## Appendix A. Alloy composition error from unequal growth-rate sensitivities

### A.1 General relation

Consider one point on a wafer where a model Ti$_{1-x}$Al$_x$N barrier film grows by thermal chemical vapour deposition. Let $r_1$ and $r_2$ be the molar incorporation rates of Al and Ti per unit area, both positive and differentiable in the process variables. If the atoms stay where they are incorporated, the Al fraction of the metal being deposited is $x=r_1/(r_1+r_2)$. Differentiating $\ln[x/(1-x)]=\ln(r_1/r_2)$ gives

$$dx=x(1-x)\,(d\ln r_1-d\ln r_2). \tag{A1}$$

Define the apparent activation energies $E_i^{\mathrm{app}}=RT^2\,\partial\ln r_i/\partial T$, where $T$ is the surface temperature, $R$ is the gas constant and all other controls are held fixed. A temperature error alone then produces

$$dx=x(1-x)\,\frac{E_1^{\mathrm{app}}-E_2^{\mathrm{app}}}{RT^2}\,dT. \tag{A2}$$

The total rate $r=r_1+r_2$ obeys $d\ln r=x\,d\ln r_1+(1-x)\,d\ln r_2$. It follows the weighted mean of the two sensitivities, whereas the composition follows their difference.

### A.2 Two-channel model

The smallest model has one reaction channel for each metal. Assume that both channels are steady, irreversible and first order, that they do not compete for sites, and that the nitrogen supply limits neither:

$$r_i=k_ic_i,\qquad k_i=A_i\,e^{-E_i/RT}.$$

The prefactors $A_i$ and activation energies $E_i$ are constants. The precursor concentrations $c_i$ at the surface are set independently of $T$, so $E_i^{\mathrm{app}}=E_i$.

Let the reference state have temperature $T_0$, concentrations $c_{i0}$ and composition $x_0$. In any other state the ratio $r_1/r_2$ is its reference value multiplied by $e^u$, where

$$u=\ln\frac{c_1}{c_{10}}-\ln\frac{c_2}{c_{20}}+\frac{E_1-E_2}{R}\left(\frac1{T_0}-\frac1T\right). \tag{A3}$$

Solving $x/(1-x)=e^u x_0/(1-x_0)$ gives the error for an excursion of any size:

$$\Delta x=x-x_0=\frac{x_0(1-x_0)(e^u-1)}{1+x_0(e^u-1)}. \tag{A4}$$

Its derivative is $dx/du=x(1-x)$. Since $du=d\ln r_1-d\ln r_2$, the model reproduces (A1) at every state, and (A2) when the concentrations are fixed. Because $x(1-x)\le 1/4$, it also gives the bound $|\Delta x|\le|u|/4$.

For a pure temperature error, put $\Delta T=T-T_0$, $\delta=\Delta T/T_0$ and $a=(E_1-E_2)/RT_0$. Then $u=a\delta/(1+\delta)$, and (A4) expands to

$$\Delta x=x_0(1-x_0)\,a\delta\left[1+\left(\frac{(1-2x_0)a}{2}-1\right)\delta+O(\delta^2)\right]. \tag{A5}$$

The leading term is (A2) evaluated at the reference state. In the correction, the part proportional to $a$ comes from the curvature of $x(u)$, and the $-1$ comes from the curvature of $1/T$. If $E_1=E_2$, then $u=0$ and the composition is independent of temperature, although both rates change.

### A.3 Numerical example

Take $T_0$ = 900 K and $x_0$ = 0.3, with assumed energies $E_1$ = 150 kJ/mol and $E_2$ = 90 kJ/mol. All results below belong to this model. Here $a$ = 8.02, and (A2) gives a slope of 0.187 percentage points of Al per kelvin, so a hotter point is richer in Al. The total rate rises by 1.60 % per kelvin.

The table lists $\Delta x$ in percentage points.

| $\Delta T$ (K) | Closed form (A4) | Linear (A2) | Second order (A5) |
|---|---|---|---|
| -30 | -5.469 | -5.613 | -5.500 |
| -5 | -0.932 | -0.935 | -0.932 |
| 5 | 0.938 | 0.935 | 0.939 |
| 30 | 5.695 | 5.613 | 5.726 |

Among these entries the linear result departs from the closed form by at most 2.6 % of the latter.

At fixed concentrations, inverting (A3) and (A4) gives the temperature at which the composition is $x$:

$$\frac1T=\frac1{T_0}-\frac{R}{E_1-E_2}\ln\frac{x(1-x_0)}{x_0(1-x)}.$$

A tolerance of ±0.5 percentage points therefore allows $\Delta T$ from −2.68 K to 2.67 K, compared with ±2.67 K from (A2).

At $\Delta T$ = 5 K the total rate is 8.32 % above its reference value. Scaling both concentrations by a common factor can restore that rate, but it leaves $u$, and hence the composition error, unchanged. Restoring $x_0$ requires $u=0$, which means multiplying $c_1/c_2$ by 0.957.

### A.4 Apparent and intrinsic energies

To separate $E_i^{\mathrm{app}}$ from $E_i$, place a transport step in series with each reaction. Assume that the bulk concentrations $C_i$ and mass-transfer coefficients $h_i$ are independent of $T$. The steady balance $h_i(C_i-c_i)=k_ic_i$ gives

$$r_i=\frac{k_iC_i}{1+\mathrm{Da}_i},\qquad E_i^{\mathrm{app}}=\frac{E_i}{1+\mathrm{Da}_i},$$

where $\mathrm{Da}_i=k_i/h_i$ is the Damköhler number.

Assume $\mathrm{Da}_1$ = 2 and $\mathrm{Da}_2$ = 0.25 at $T_0$, with the $C_i$ chosen to keep the same $x_0$. The apparent energies become 50 kJ/mol for Al and 72 kJ/mol for Ti. Equation (A2) now gives −0.0686 percentage points per kelvin: the error has changed sign with the surface kinetics unchanged. The first-order temperature error vanishes when

$$\frac{1+\mathrm{Da}_1}{1+\mathrm{Da}_2}=\frac{E_1}{E_2},$$

which for the assumed $\mathrm{Da}_2$ occurs at $\mathrm{Da}_1$ = 1.08.

Inserting the apparent energies $E_i/(1+\mathrm{Da}_i)$ into (A2) gives the slope $dx/dT$, plotted against $\mathrm{Da}_1$ for $\mathrm{Da}_2$ = 0, 0.25 and 2, with $T_0$ = 900 K, $x_0$ = 0.3 and the intrinsic energies held fixed. When both Damköhler numbers are small, the slope approaches the two-channel value of 0.187 percentage points per kelvin; it falls and turns negative as transport increasingly limits the Al channel. A larger $\mathrm{Da}_2$ lowers the apparent energy of Ti and moves the sign change to a larger $\mathrm{Da}_1$.

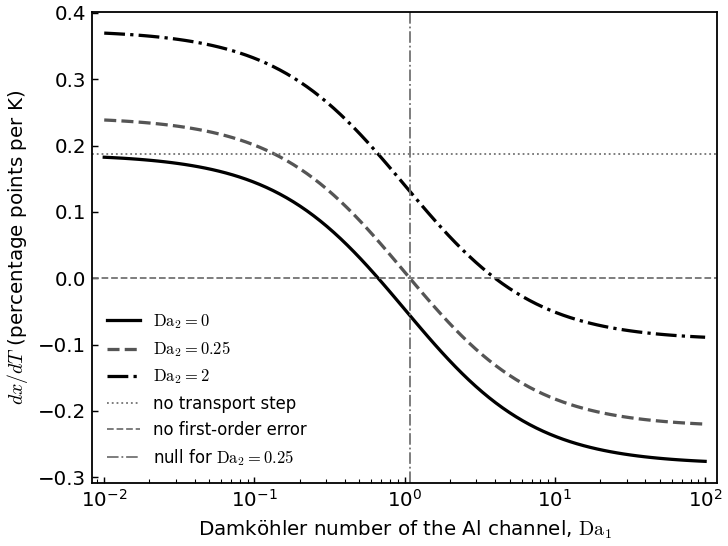

